**Student:** The impulse approximation treats the struck particle as free. If the particle is bound, where does the potential go?

**Lecturer:** Take one nonrelativistic particle of mass $M$ in the ground state $|0\rangle$, of energy $E_0$, of $H=\hbar^2p^2/2M+V(r)$. Let $V$ be smooth and isotropic, with all averages below finite. Momenta are wave numbers, $\mathbf p=-i\nabla$. For a transfer of momentum $\hbar q$ along $z$ and of energy $\hbar\omega$, define

$$S(q,\omega)=\sum_f|\langle f|e^{iqz}|0\rangle|^2\,\delta\!\left(\omega-\frac{E_f-E_0}{\hbar}\right),$$

$$y=\frac{M}{\hbar q}\left(\omega-\frac{\hbar q^2}{2M}\right),\qquad F(y)=\frac{\hbar q}{M}S(q,\omega).$$

Since $e^{-iqz}He^{iqz}=H+\hbar^2qp_z/M+\hbar^2q^2/2M$, the function $F$ is the ground-state probability distribution of the operator

$$Y=p_z+\frac{M}{\hbar^2q}(H-E_0).$$

The potential sits in the second term. As $q\to\infty$ at fixed $s$, the transform $\tilde F(s)=\int e^{isy}F\,dy=\langle e^{isY}\rangle$ tends to $\langle e^{isp_z}\rangle$. So $F$ tends to the distribution of $p_z$, the Compton profile

$$J(y)=\int n(p)\,\delta(p_z-y)\,d^3p=2\pi\int_{|y|}^\infty p\,n(p)\,dp,$$

where the momentum density $n$ is normalised to one. This dependence on $y$ alone is $y$-scaling.

**Student:** But my $q$ is finite. What is left over?

**Lecturer:** Take moments. Because $(H-E_0)|0\rangle=0$ and odd powers of $p_z$ average to zero, $\langle Y\rangle=0$ and $\langle Y^2\rangle=\langle p_z^2\rangle\equiv\sigma^2$, as for $J$. The third moment differs:

$$\langle Y^3\rangle=\frac{M}{\hbar^2q}\langle p_z(H-E_0)p_z\rangle=\frac{M}{2\hbar^2q}\langle[p_z,[H,p_z]]\rangle=\frac{M\langle\nabla^2V\rangle}{6\hbar^2q}.$$

The double commutator is $\partial_z^2V$, whose average is $\langle\nabla^2V\rangle/3$ by isotropy. Hence $\tilde F/\tilde J=1+(is)^3\langle Y^3\rangle/6+O(s^4)$. Since $(is)^3\tilde J$ is the transform of $-J'''$,

$$F=J-A_3J'''+\dots,\qquad A_3=\frac{M\langle\nabla^2V\rangle}{36\hbar^2q}.$$

**Student:** You expanded in $s$, not in $1/q$. The dots could hide more terms of order $1/q$.

**Lecturer:** Three moments do not exclude that, so let us solve a model with one active mode. For $V=M\omega_0^2r^2/2$ the kick excites just the oscillator along $z$. The ground state has

$$\sigma^2=\frac{M\omega_0}{2\hbar},\qquad J(y)=\frac{e^{-y^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}.$$

In ladder operators $z=(a+a^\dagger)/2\sigma$, so $e^{iqz}|0\rangle$ is a coherent state. Level $j$, at $\omega=j\omega_0$, is reached with Poisson probability $P_j$:

$$P_j=e^{-\lambda}\frac{\lambda^j}{j!},\qquad F(y)=\sum_{j=0}^\infty P_j\,\delta\big(y-(j-\lambda)\Delta\big),$$

with $\lambda=q^2/4\sigma^2$ and $\Delta=2\sigma^2/q$. Summing the exponential series gives

$$\ln\tilde F=\lambda\left(e^{is\Delta}-1-is\Delta\right)=-\frac{\sigma^2s^2}{2}+\frac{\sigma^4}{3q}(is)^3+\frac{\sigma^6}{6q^2}(is)^4+\dots$$

The term in $s^m$ carries $\lambda\Delta^m\propto q^{2-m}$. For this potential the cubic term is therefore the whole correction of order $1/q$. The general formula, with $\nabla^2V=3M\omega_0^2=12\hbar^2\sigma^4/M$, gives the same coefficient, $A_3=\sigma^4/3q$.

**Student:** Your $F$ is a comb of delta functions at every $q$. How can a comb become a Gaussian?

**Lecturer:** By Lévy's continuity theorem, convergence of the transforms makes the weight in each fixed interval of $y$ converge. To compare heights, spread each line over the spacing $\Delta$. With $x=y/\sigma$, the height $P_j/\Delta$ is to be compared with

$$J-A_3J'''=J\left[1+\frac{\sigma}{3q}(x^3-3x)\right].$$

Take an electron in a model well with an assumed $\sigma$ of 0.5 Å⁻¹, probed at $q$ = 10 Å⁻¹. Then $\hbar\omega_0$ = 3.81 eV, $\lambda$ = 100 and $A_3$ = 0.00208 Å⁻³. The lines at $j=\lambda+x\sqrt\lambda$ give:

| $x$ | $\sigma P_j/\Delta$ | $\sigma J$ | $\sigma(J-A_3J''')$ |
|---|---|---|---|
| −2 | 0.0520 | 0.0540 | 0.0522 |
| −1 | 0.2504 | 0.2420 | 0.2500 |
| 0 | 0.3986 | 0.3989 | 0.3989 |
| 1 | 0.2342 | 0.2420 | 0.2339 |
| 2 | 0.0556 | 0.0540 | 0.0558 |

At $x=1$, doubling $q$ divides the error of $J$ by 1.96 and that of the corrected profile by 3.91. These are close to the factors 2 and 4 of errors in $1/q$ and $1/q^2$.

Does the cubic term account for the error of $J$ across the whole profile? The plot compares the exact deviation $\sigma(P_j/\Delta-J)$ of evenly spaced sample lines (points) with $-\sigma A_3J'''$ (curves), for $\sigma$ = 0.5 Å⁻¹, at $q$ = 10 Å⁻¹ and at twice that transfer. The points follow the curves closely: the deviation is nearly odd in $x$, adds weight just below $x=0$ and removes it just above, and shrinks to about half when $q$ doubles.

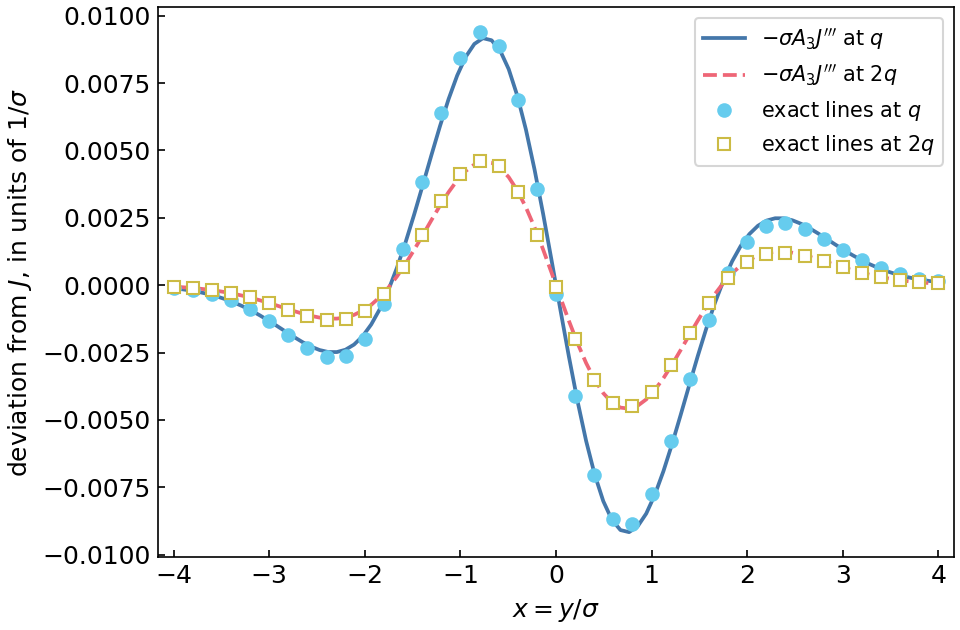

**Student:** Then the peak moves to the free recoil energy $\hbar^2q^2/2M$ as $q$ grows?

**Lecturer:** No. To first order the corrected profile peaks at $y=-\sigma^2/q=-\Delta/2$. In energy that is $\hbar\omega_0/2$ below the recoil energy, independent of $q$. The comb agrees: $P_j/P_{j-1}=\lambda/j$, so for integer $\lambda$ the two strongest lines are equal and lie at $j=\lambda-1$ and $j=\lambda$. Scaling holds because the energy width $\hbar^2q\sigma/M$ grows while the shift stays fixed. Here the shift is 1.90 eV, the width 38.1 eV and the recoil energy 381 eV.

**Student:** Does a metal's X-ray Compton profile need the same correction?

**Lecturer:** Model a metal line as noninteracting electrons in a constant potential at zero temperature, with a cross-section proportional to $S$ per electron. Then $n(p)=3/(4\pi p_F^3)$ up to the Fermi wave number $p_F$ and zero above it, so

$$J(y)=\frac{3\,(p_F^2-y^2)}{4p_F^3}\quad\text{for }|y|\le p_F,$$

and $J=0$ outside. Each plane wave $\mathbf p$ goes to $\mathbf p+\mathbf q$, giving one line at $y=p_z$. For $q>2p_F$ every such final state is empty, so $F=J$ with no correction, in agreement with $\nabla^2V=0$.

An assumed electron density $n_e$ of 5 × 10²² cm⁻³ gives $p_F=(3\pi^2n_e)^{1/3}$ = 1.14 Å⁻¹, so our $q$ exceeds $2p_F$. The model's parabola has height $J(0)$ = 0.658 Å and is cut off at $\hbar^2qp_F/M$ = 86.8 eV on either side of the recoil energy.